\section*{Question}

I want to describe the singlet state of twisted ethylene with two closed-shell configurations. They share a doubly occupied core. In the first configuration the remaining electron pair occupies an orbital $\phi_1$, and in the second it occupies an orbital $\phi_2$:
\begin{equation}
\Psi=c_1\,|\text{core}\;\phi_1\bar\phi_1|+c_2\,|\text{core}\;\phi_2\bar\phi_2| .
\label{psi}
\end{equation}
Both the coefficients and the orbitals are to be optimised. What is the energy, what sign does $c_1c_2$ take, and which equations must the core and the two active orbitals satisfy? How do these equations work out for a definite twisted geometry?

\section*{Answer}

\subsection*{Premises and notation}

The nuclei are fixed, and their constant mutual repulsion is left out of the energy. The electronic Hamiltonian is
\begin{equation}
H=\sum_i h(i)+\sum_{i<j}g(i,j),\qquad g(i,j)=\frac{e^2}{4\pi\varepsilon_0 r_{ij}},
\end{equation}
where $h$ contains the kinetic energy and the attraction to the nuclei, and neither term acts on spin. All orbitals are real and orthonormal. A bar marks spin down and its absence spin up. The determinants are normalised, and $c_1,c_2$ are real with $c_1^2+c_2^2=1$.

Core orbitals carry the labels $k,l$, active orbitals the label $i=1,2$, and virtual orbitals, empty in both determinants, the label $v$. Labels $p,q,r,s$ stand for any orbital. The two-electron integrals are
\begin{equation}
(pq|rs)=\iint \phi_p(\mathbf r)\phi_q(\mathbf r)\,g\,\phi_r(\mathbf r')\phi_s(\mathbf r')\,d^3r\,d^3r',
\end{equation}
with $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|pq)$. The Coulomb and exchange operators $J_q$ and $K_q$ are defined by
\begin{equation}
\langle r|J_q|s\rangle=(rs|qq),\qquad \langle r|K_q|s\rangle=(rq|qs).
\label{jk}
\end{equation}
Hence $\langle p|J_q|p\rangle=J_{pq}$ and $\langle p|K_q|p\rangle=K_{pq}$. Both operators are symmetric because the orbitals are real.

\subsection*{Step 1: the energy of each configuration}

By the Slater--Condon rules, a determinant's energy is the sum of $h$ over its spin orbitals plus half the sum, over ordered pairs of spin orbitals, of Coulomb minus exchange integrals. Exchange survives only between equal spins.

Let the doubly occupied spatial orbitals form a set $D$. Each ordered pair of spatial orbitals gives four spin combinations. All four contribute a Coulomb integral, and two contribute an exchange integral. With the factor one half, this gives
\begin{equation}
E_D=2\sum_{p\in D}h_{pp}+\sum_{p,q\in D}(2J_{pq}-K_{pq}).
\label{closed}
\end{equation}
For configuration $i$, the set $D$ is the core plus $\phi_i$. The terms containing core orbitals alone are
\begin{equation}
E_{\text{core}}=2\sum_k h_{kk}+\sum_{k,l}(2J_{kl}-K_{kl}).
\label{ecore}
\end{equation}
Core--active pairs occur in both orders, which doubles their contribution. For the active orbital with itself, $2J_{ii}-K_{ii}=J_{ii}$. Collecting the core field in the operator
\begin{equation}
f=h+\sum_k(2J_k-K_k)
\label{f}
\end{equation}
one obtains
\begin{equation}
E_i=E_{\text{core}}+2f_{ii}+J_{ii}.
\label{ei}
\end{equation}

\subsection*{Step 2: the coupling}

The determinants differ in two spin orbitals: $\phi_1,\bar\phi_1$ are replaced by $\phi_2,\bar\phi_2$. One-electron operators therefore do not connect them. The two-electron rule gives a direct term minus an exchanged term. The exchanged term pairs $\phi_1$ with $\bar\phi_2$ and vanishes on integration over spin. The direct term is $(12|12)$, so
\begin{equation}
H_{12}=K_{12}.
\end{equation}

To find its sign, put $\rho=\phi_1\phi_2$, and let $w$ be the decaying solution of $-\nabla^2w=\rho$, so that $w(\mathbf r)=\int\rho(\mathbf r')/(4\pi|\mathbf r-\mathbf r'|)\,d^3r'$. For localised orbitals, integration by parts gives
\begin{equation}
K_{12}=\frac{e^2}{\varepsilon_0}\int\rho\,w\,d^3r=\frac{e^2}{\varepsilon_0}\int|\nabla w|^2\,d^3r\ge0 .
\end{equation}
The surface term vanishes because $w$ and its gradient decay at large distance. Equality would require $\nabla w=0$ everywhere, hence $\rho=0$ everywhere. With the premise that $\phi_1\phi_2$ does not vanish identically, $K_{12}>0$.

\subsection*{Step 3: the coefficients and the energy}

For given orbitals,
\begin{equation}
E=c_1^2E_1+c_2^2E_2+2c_1c_2K_{12}.
\label{quad}
\end{equation}
Every normalised real pair can be written as $c_1=\cos\chi$, $c_2=-\sin\chi$. Define
\begin{equation}
D=\tfrac12(E_2-E_1),\qquad R=\sqrt{D^2+K_{12}^2}.
\end{equation}
The double-angle formulas turn \eqref{quad} into
\begin{equation}
E=\tfrac12(E_1+E_2)-\left(D\cos2\chi+K_{12}\sin2\chi\right).
\end{equation}
The bracket is the scalar product of $(D,K_{12})$ with a unit vector. Its largest value is $R$, reached when the two vectors are parallel:
\begin{equation}
\cos2\chi=D/R,\qquad \sin2\chi=K_{12}/R.
\end{equation}
The lowest energy for the given orbitals is therefore
\begin{equation}
\boxed{E=\frac{E_1+E_2}{2}-\sqrt{\frac{(E_2-E_1)^2}{4}+K_{12}^2}}
\label{energy}
\end{equation}
with the coefficients
\begin{equation}
c_1^2=\frac12\left(1+\frac DR\right),\quad
c_2^2=\frac12\left(1-\frac DR\right),\quad
c_1c_2=-\frac{K_{12}}{2R}<0 .
\label{coef}
\end{equation}
The coefficients have opposite signs because $K_{12}$ is positive.

\subsection*{Step 4: the energy as a functional of the orbitals}

Inserting \eqref{ei} into \eqref{quad} and using $c_1^2+c_2^2=1$ for the common core term gives
\begin{equation}
E=E_{\text{core}}+\sum_{i=1}^{2}c_i^2(2f_{ii}+J_{ii})+2c_1c_2K_{12}.
\label{functional}
\end{equation}
Now vary the orbitals at fixed coefficients. This gives the full first-order change of \eqref{energy}: at the minimum of Step 3, a normalised first-order change of the coefficients contributes nothing to $\delta E$.

\emph{Variation of $\phi_1$.} Since $f$ is symmetric and does not contain $\phi_1$, $\delta f_{11}=2\langle\delta\phi_1|f|\phi_1\rangle$. The integral $J_{11}=(11|11)$ contains $\phi_1$ four times, and $K_{12}=(12|12)$ contains it twice. Thus
\begin{equation}
\delta J_{11}=4\langle\delta\phi_1|J_1|\phi_1\rangle,\qquad
\delta K_{12}=2\langle\delta\phi_1|K_2|\phi_1\rangle .
\end{equation}
The change of energy is
\begin{equation}
\delta E=4\langle\delta\phi_1|\,c_1^2(f+J_1)+c_1c_2K_2\,|\phi_1\rangle .
\end{equation}
Exchanging the labels 1 and 2 gives the variation of $\phi_2$. This defines the active Fock operators
\begin{equation}
\boxed{\begin{aligned}
F_1&=c_1^2\Big(h+\sum_k(2J_k-K_k)+J_1\Big)+c_1c_2K_2,\\
F_2&=c_2^2\Big(h+\sum_k(2J_k-K_k)+J_2\Big)+c_1c_2K_1 .
\end{aligned}}
\label{factive}
\end{equation}

\emph{Variation of a core orbital $\phi_k$.} The one-electron part of \eqref{ecore} contributes $4\langle\delta\phi_k|h|\phi_k\rangle$. In the double sum, $\phi_k$ occurs through either index, so that part contributes $4\langle\delta\phi_k|\sum_l(2J_l-K_l)|\phi_k\rangle$. The active energies contain $2c_i^2(2J_{ik}-K_{ik})$, whose variation is $4c_i^2\langle\delta\phi_k|2J_i-K_i|\phi_k\rangle$. Every core orbital therefore has the same operator,
\begin{equation}
\boxed{F_{\text{core}}=h+\sum_l(2J_l-K_l)+\sum_{i=1}^{2}c_i^2(2J_i-K_i)}
\label{fcore}
\end{equation}
and $\delta E=4\langle\delta\phi_k|F_{\text{core}}|\phi_k\rangle$.

\subsection*{Step 5: orthonormality and the orbital equations}

The variations are not independent, because the orbitals must remain orthonormal. Expand them in the full orbital set of the chosen basis, virtual orbitals included:
\begin{equation}
\delta\phi_p=\sum_q\phi_q X_{qp}.
\end{equation}
To first order, the overlap of the changed orbitals $p$ and $q$ is $\delta_{pq}+X_{pq}+X_{qp}$. Orthonormality thus requires $X_{pq}=-X_{qp}$. Conversely, each real antisymmetric $X$ generates an orthogonal transformation $\exp(\epsilon X)$, so its elements with $q>p$ can be chosen independently.

Write $F_p$ for the operator belonging to orbital $p$: $F_{\text{core}}$ for a core orbital, $F_1$ or $F_2$ for an active one, and zero for a virtual one, on which the energy does not depend. Then
\begin{equation}
\delta E=4\sum_{p,q}X_{qp}\langle q|F_p|p\rangle
=4\sum_{q>p}X_{qp}\,\langle q|F_p-F_q|p\rangle .
\label{grad}
\end{equation}
The second form combines each pair of elements through $X_{pq}=-X_{qp}$ and uses the symmetry of $F_q$. Since the remaining $X_{qp}$ are independent, stationarity requires $\langle q|F_p-F_q|p\rangle=0$ for every pair. Sorted by type, the conditions are
\begin{equation}
\boxed{\begin{aligned}
\langle v|F_i|i\rangle&=0, & \langle 1|F_1-F_2|2\rangle&=0,\\
\langle v|F_{\text{core}}|k\rangle&=0, & \langle k|F_{\text{core}}-F_i|i\rangle&=0 .
\end{aligned}}
\label{conditions}
\end{equation}
Core--core and virtual--virtual pairs give no condition, because the two operators in the difference coincide. If the core is held fixed, the second line of \eqref{conditions} drops out, and the active and virtual orbitals are varied within the space orthogonal to the core.

The operators depend on the orbitals and the coefficients, and the coefficients depend on the orbitals through \eqref{coef}. A self-consistent solution satisfies \eqref{coef} and \eqref{conditions} together.

\subsection*{Step 6: a two-orbital model of twisted ethylene}

Take one orthonormal $p$-type function on each carbon atom, $a$ and $b$, and hold the core fixed. The twist angle is $\tau$. One CH$_2$ group is taken to be pyramidalised, which the model represents by an energy offset $\Delta$ between the two sites. With the mean site energy as zero, the model premises are
\begin{equation}
f_{aa}=\tfrac12\Delta,\quad f_{bb}=-\tfrac12\Delta,\quad f_{ab}=-T,\quad T=t\cos\tau,
\end{equation}
\begin{equation}
(aa|aa)=(bb|bb)=U,\qquad (aa|bb)=V,
\end{equation}
with $U>V$, and all integrals containing the product $ab$ are set to zero. The active orbitals are
\begin{equation}
\phi_1=a\cos\theta+b\sin\theta,\qquad \phi_2=-a\sin\theta+b\cos\theta .
\end{equation}
There is no virtual orbital in this space, so the sole remaining condition is $\langle1|F_1-F_2|2\rangle=0$.

Insert the orbitals and put $G=\tfrac12(U-V)$. The one-electron elements are
\begin{equation}
\begin{aligned}
f_{11}&=-f_{22}=\tfrac12\Delta\cos2\theta-T\sin2\theta,\\
f_{12}&=-\tfrac12\Delta\sin2\theta-T\cos2\theta .
\end{aligned}
\end{equation}
The orbital products have site weights $(\cos^2\theta,\sin^2\theta)$ for $\phi_1^2$, $(\sin^2\theta,\cos^2\theta)$ for $\phi_2^2$, and $\tfrac12\sin2\theta\,(-1,1)$ for $\phi_1\phi_2$. Summing over sites with $U$ and $V$ gives
\begin{equation}
\begin{aligned}
K_{12}&=G\sin^22\theta,\qquad J_{11}=J_{22}=U-G\sin^22\theta,\\
(11|12)&=-(22|12)=-G\sin2\theta\cos2\theta .
\end{aligned}
\end{equation}
By \eqref{jk}, $\langle1|J_1|2\rangle=\langle1|K_1|2\rangle=(11|12)$ and $\langle1|J_2|2\rangle=\langle1|K_2|2\rangle=(22|12)$. The orbital condition becomes
\begin{equation}
(c_1^2-c_2^2)f_{12}-G\sin2\theta\cos2\theta\,(1-2c_1c_2)=0 .
\label{theta}
\end{equation}
From \eqref{ei}, $D=-2f_{11}$. Equations \eqref{energy} and \eqref{coef} then give
\begin{equation}
\begin{aligned}
E-E_{\text{core}}&=U-G\sin^22\theta-R,\qquad R=\sqrt{4f_{11}^2+K_{12}^2},\\
c_1^2-c_2^2&=-2f_{11}/R,\qquad 2c_1c_2=-K_{12}/R .
\end{aligned}
\label{emodel}
\end{equation}
For equivalent sites, $\Delta=0$, the angle $\theta=\pi/4$ solves \eqref{theta}, since both $f_{12}$ and $\cos2\theta$ vanish. If also $\tau=90^\circ$, then $f_{11}=0$, so $c_1^2=c_2^2=\tfrac12$ and $E-E_{\text{core}}=U-2G=V$: the pair has the repulsion of one electron on each site.

\subsection*{Numerical illustration}

Take $\tau=75^\circ$ and the assumed model parameters $\Delta=2$ eV, $t=2.5$ eV, $U=10$ eV and $V=6$ eV. The numbers below belong to this model.

The twist reduces the coupling to $T=0.6470$ eV. Substituting \eqref{emodel} into \eqref{theta} leaves one equation for $\theta$, with a root between $45^\circ$ and $90^\circ$:
\begin{equation}
\theta=49.60^\circ .
\end{equation}
At this root,
\begin{equation}
\begin{aligned}
f_{11}&=-0.7987\ \text{eV}, & K_{12}&=1.949\ \text{eV},\\
c_1^2&=0.8170, & c_2^2&=0.1830,
\end{aligned}
\end{equation}
and the energy is
\begin{equation}
E-E_{\text{core}}=5.5314\ \text{eV}.
\end{equation}
With $c_1>0$, the second coefficient is $c_2=-0.4278$. The equally shared orbitals, $\theta=45^\circ$, with their own optimised coefficients, give 5.6178 eV. Solving the orbital equation therefore lowers the energy by 86.5 meV.

This energy can be checked without orbital optimisation. Any singlet pair function in the space of $a$ and $b$ has a real symmetric $2\times2$ coefficient matrix when its coefficients are real. An orthogonal rotation of $a,b$ diagonalises that matrix, leaving the two pair functions $\phi_1\phi_1$ and $\phi_2\phi_2$. The optimised two-configuration minimum must therefore equal the lowest eigenvalue of the Hamiltonian in the basis $aa$, $bb$, $(ab+ba)/\sqrt2$:
\begin{equation}
\begin{pmatrix}
U+\Delta&0&-\sqrt2\,T\\
0&U-\Delta&-\sqrt2\,T\\
-\sqrt2\,T&-\sqrt2\,T&V
\end{pmatrix}.
\end{equation}
Its lowest eigenvalue is 5.5314 eV, in agreement with the energy from the orbital equation. The root found is thus the minimum of the model energy.

The energy $E-E_{\text{core}}$ is plotted against the orbital angle $\theta$, with the coefficients optimised at each angle, for $\tau=75^\circ$, $\Delta=2$ eV, $t=2.5$ eV, $U=10$ eV and $V=6$ eV. The two-configuration curve touches the lowest eigenvalue at the root of the orbital equation and lies above it on either side. The first configuration alone ($c_1=1$, $c_2=0$) stays higher throughout and has its minimum at a larger $\theta$, so the orbitals that suit one configuration are not those that suit two.

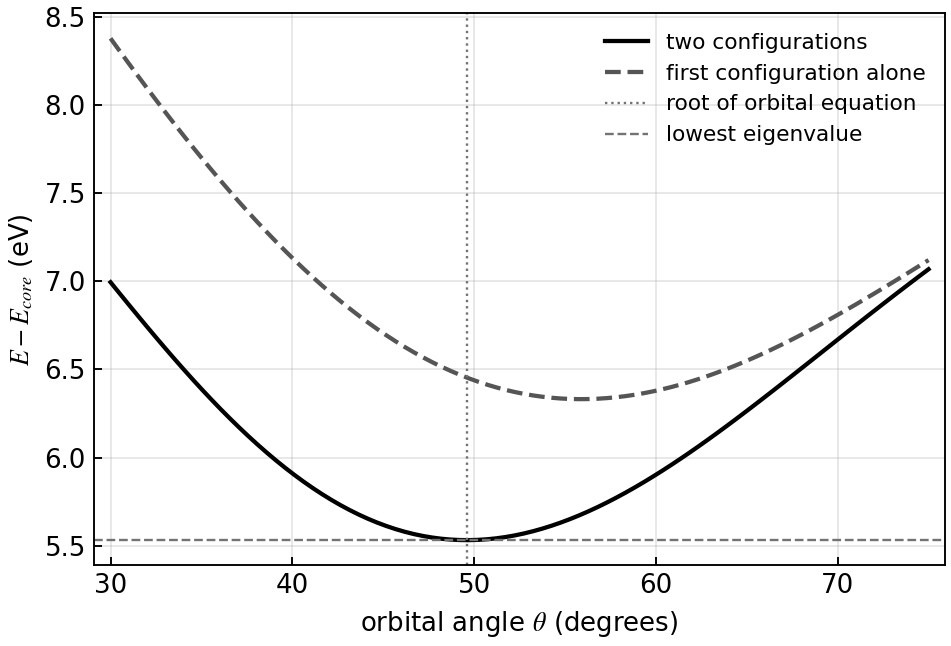

